Dear colleague,

In a diatomic chain with the mass ratio of AlSb, no optical phonon can decay into two acoustic phonons. The threshold is $M/m=3$ for the whole optical branch, and a ring of four atoms shows where it comes from.

\textbf{The model.} Heavy atoms (mass $M$, displacements $u_n$) and light atoms (mass $m$, displacements $v_n$) alternate along a line with cell length $a$. They move along the line, and equal springs of stiffness $\kappa$ join nearest neighbours. I write $r=M/m>1$. From AlSb I take the given ratio $r=4.5$ and nothing else, so the results are those of the chain. A decay destroys one phonon and creates two. It must conserve energy, counted with harmonic frequencies, and crystal momentum up to multiples of $2\pi/a$. I call a channel open if both laws can be met.

\textbf{Two cells suffice.} A ring of one cell has no acoustic mode of non-zero frequency, so the smallest useful ring has two cells. Its equations of motion are
\begin{equation}
M\ddot u_n=\kappa\left[(v_n-u_n)+(v_{n-1}-u_n)\right],\qquad
m\ddot v_n=\kappa\left[(u_n-v_n)+(u_{n+1}-v_n)\right],
\end{equation}
where $u_3=u_1$ and $v_0=v_2$. Besides the uniform translation there are three modes, written as $(u_1,v_1,u_2,v_2)$:
\begin{equation}
\begin{aligned}
A&:\ (1,0,-1,0), & \omega_A^2&=2\kappa/M,\\
B&:\ (0,1,0,-1), & \omega_B^2&=2\kappa/m,\\
O&:\ (1,-r,1,-r), & \omega_O^2&=2\kappa(1/m+1/M).
\end{aligned}
\label{modes}
\end{equation}
$O$ is the zone-centre optical mode. $A$ and $B$ are the acoustic and optical modes at $q=\pi/a$. A shift by one cell leaves $O$ unchanged and reverses the sign of $A$ and $B$.

The pair $A+A$ is even under this shift. Crystal momentum therefore permits $O\to A+A$ and forbids $B\to A+A$. For the permitted process the energy mismatch, divided by $\hbar$, is
\begin{equation}
\omega_O-2\omega_A=\omega_A\left(\sqrt{1+r}-2\right),
\label{gap}
\end{equation}
which vanishes at $r=3$. The forbidden process would balance its energy at $\sqrt r=2$, that is $r=4$.

A cubic term confirms the selection rule. Let the two bonds of a cell have cubic constants $g_1\neq g_2$, an assumption of the model:
\begin{equation}
V_3=\frac16\sum_{n=1}^{2}\left[g_1(v_n-u_n)^3+g_2(u_{n+1}-v_n)^3\right].
\end{equation}
With amplitudes $\alpha,\beta,\eta$ of the vectors $A,B,O$ in \eqref{modes}, the coefficient of $\alpha^2\eta$ is $(1+r)(g_2-g_1)$, and that of $\alpha^2\beta$ is zero.

\textbf{Numbers.} Frequencies are in units of $\omega_A$. The first two ratios are assumed for comparison.

\begin{center}
\begin{tabular}{cccc}
$r$ & $\omega_O$ & $\omega_B$ & $\omega_O-2\omega_A$\\ \hline
$2.5$ & $1.87$ & $1.58$ & $-0.129$\\
$3.5$ & $2.12$ & $1.87$ & $0.121$\\
$4.5$ & $2.35$ & $2.12$ & $0.345$
\end{tabular}
\end{center}

In the middle row $\omega_B$ lies below $2\omega_A$, so energy alone would leave room for a decay. Crystal momentum removes it.

\textbf{The infinite chain.} Let $w=\omega/\omega_A$ and $s(q)=|\sin(qa/2)|$. Both branches obey
\begin{equation}
w^4-(1+r)w^2+r s^2=0.
\label{disp}
\end{equation}
At $w^2=1$ the left side is $-r(1-s^2)\le 0$, so the acoustic root satisfies $w_-^2\le 1$. Then $rs^2=w_-^2(1+r-w_-^2)\ge r w_-^2$, which gives $w_-\le s$. The sum of the roots is $w_+^2+w_-^2=1+r$.

Now let an optical phonon of wave vector $q_1+q_2$ decay into acoustic phonons $q_1$ and $q_2$. Choose $\theta_j=q_ja/2$ in $[0,\pi)$, which reciprocal-lattice shifts allow, and set $\theta=(\theta_1+\theta_2)/2$. Since $s(q_1)+s(q_2)\le 2\sin\theta$,
\begin{equation}
\begin{aligned}
&w_+^2(q_1+q_2)-\left[w_-(q_1)+w_-(q_2)\right]^2\\
&\quad\ge 1+r-\sin^2 2\theta-4\sin^2\theta\\
&\quad=r-3+4\cos^4\theta\ \ge\ r-3.
\end{aligned}
\label{bound}
\end{equation}
For $r>3$ every optical to two-acoustic channel is closed. Dividing \eqref{bound} by $w_++w_-(q_1)+w_-(q_2)\le\sqrt{1+r}+2$ shows that the mismatch is at least $\sqrt{1+r}-2$. This is the ring's value \eqref{gap}, so the four atoms already contain the closest approach of the infinite chain.

For $1<r\le 3$ the zone-centre mode has an open channel into $q$ and $-q$. Setting $w_-=\sqrt{1+r}/2$ in \eqref{disp} gives
\begin{equation}
\sin^2\frac{qa}{2}=\frac{3(1+r)^2}{16r},\qquad
\cos^2\frac{qa}{2}=\frac{(3r-1)(3-r)}{16r}.
\end{equation}
At $r=2.5$ this means $q=0.816\,\pi/a$. At $r=3$ the pair reaches the zone boundary, and beyond that no real $q$ remains.

\textbf{The two criteria compared.} The condition $\sqrt{2\kappa/m}>2\sqrt{2\kappa/M}$, or $r>4$, separates the optical band from all two-acoustic energies. It is sufficient for closure but not necessary, because crystal momentum closes the channels from $r>3$ on. The chain with $r=4.5$ meets both conditions, and its smallest mismatch is $0.345\,\omega_A$.

Can two acoustic phonons reach an optical branch that dips below $2\omega_A$? The plot shows the optical branch for $r=2.5$, $3.5$ and $4.5$ against the total wave vector, together with the bound $2\sin\theta$ used in \eqref{bound}, whose largest value at each total is $2\cos[(q_1+q_2)a/4]$ and which no acoustic pair exceeds at any $r>1$. At $r=3.5$ the branch falls below $2\omega_A$ towards the zone boundary but stays above the bound, so the pair cannot reach it; at $r=2.5$ it starts below the bound at the zone centre, where the channel is open, and at $r=4.5$ it stays above $2\omega_A$ throughout.

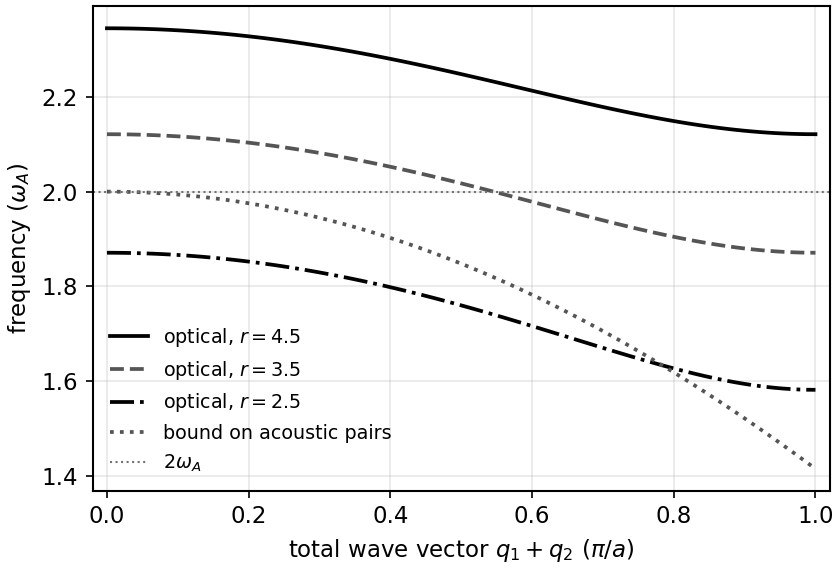

